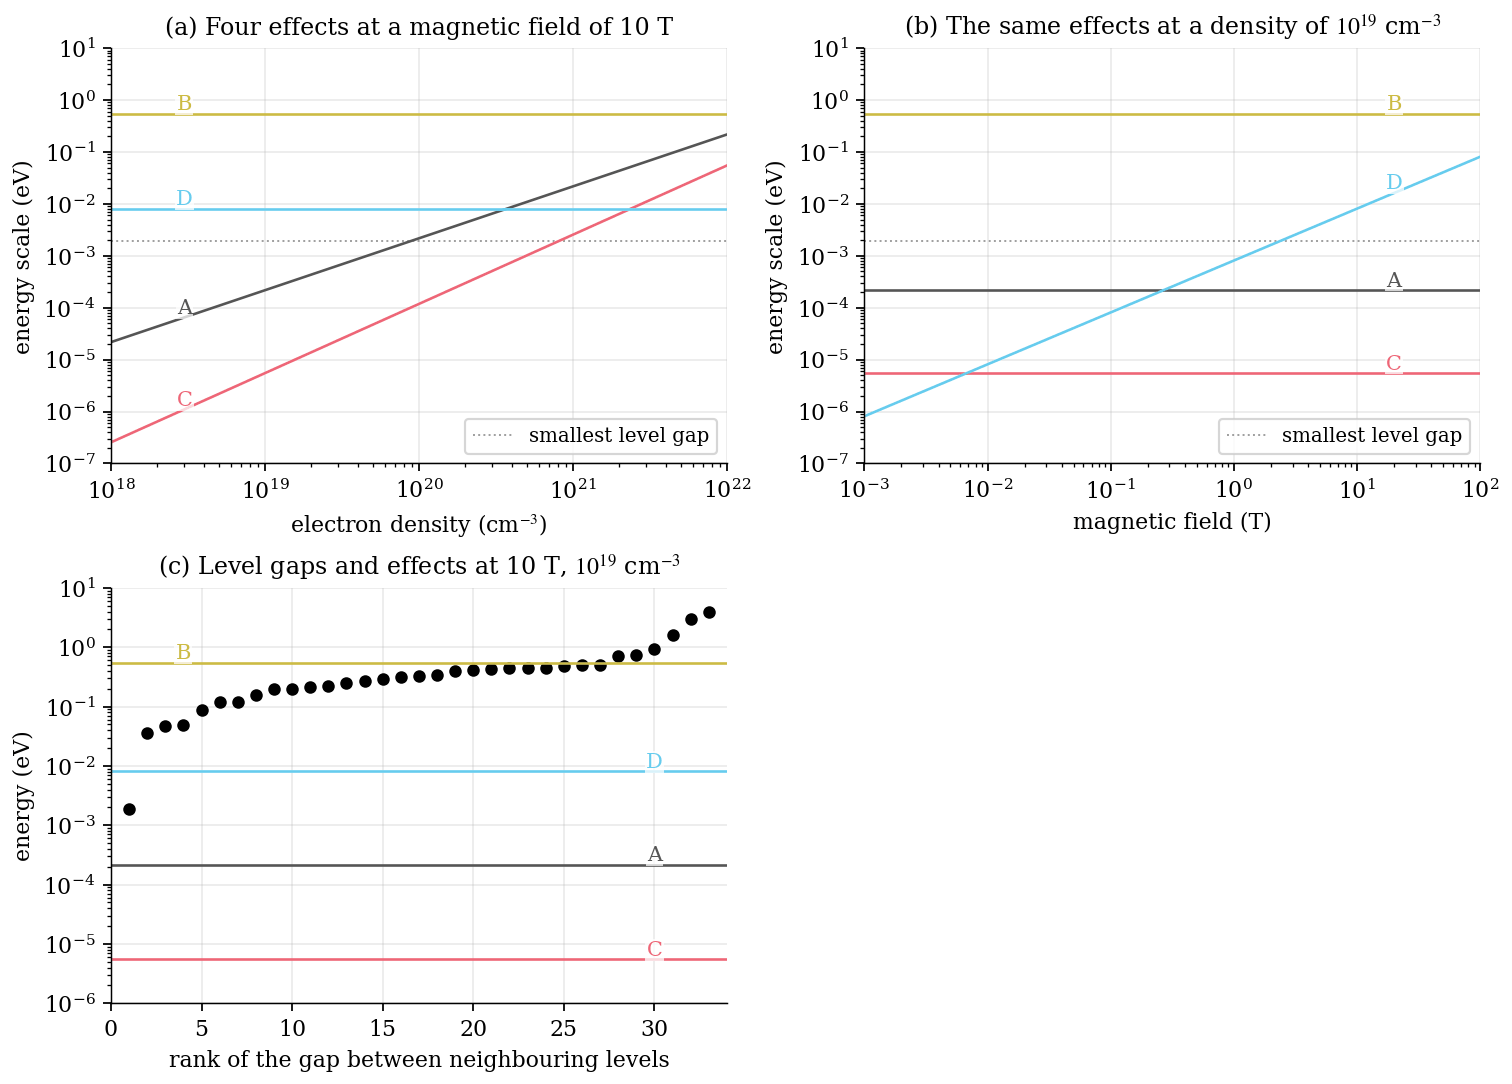

The dots in panel (c) are the gaps between the 34 fine-structure levels of Sn¹⁰⁺ with four 4d electrons, from a single-configuration model with rough interaction parameters. Lines A–D are order-of-magnitude estimates of effects left out of it.

**1. Two effects come from a neighbouring ion, one from a magnetic field, and one from inside the ion. Which line is which?**

Only D responds to the magnetic field in panel (b): it is the Zeeman spread of a $J=6$ level. A and C respond only to density, so they belong to the neighbour. B responds to neither. It is the mixing of $4d^4$ with other electron configurations.

**2. At 10 T and $10^{19}$ cm⁻³, which effects could change the order of neighbouring levels?**

In panel (c), an effect matters for the dots below its line. A and C have none and D has a single one, while only the few dots at the far right escape B. The calculated order of close levels is therefore unreliable because of the ion's own electrons, not its surroundings. B assumes a 10 eV coupling to one promoted state; many such states could make it several times larger. Only the part that differs between levels can reorder them.

**3. How extreme must the surroundings become to rival the mixing?**

D is proportional to the field. At the right edge of panel (b) it reaches about 0.08 eV, against roughly 0.5 eV for B, so it needs some six or seven times 100 T. A is proportional to density and, at the right edge of panel (a), still lacks a factor of two to three, which puts the meeting point at 2–3 × 10²² cm⁻³.

Disturbing the closest pair takes far less: see where D and A meet the dotted line. Those two thresholds are fragile, since small changes in the model parameters shift this accidental gap.

**4. C climbs more steeply than A in panel (a). Will it eventually become the larger neighbour effect?**

The slopes reveal the mechanisms. With $R$ the distance to the neighbour and $n$ the electron density, $R\propto n^{-1/3}$. A is the field gradient, $\propto R^{-3}\propto n$. C is the quadratic Stark shift, the square of a field $\propto R^{-2}$, so it grows as $R^{-4}\propto n^{4/3}$.

The ratio C/A thus grows only as $n^{1/3}$. At the right edge C is still about four times too small, so catching up takes another factor $4^3=64$ in density. $R$ would then shrink fourfold, from 0.62 to about 0.16 nm, less than three times the assumed 4d radius of 0.06 nm. There the picture of a separate ion in a weak outside field fails. Wherever these estimates can be trusted, the gradient is the neighbour effect to check first.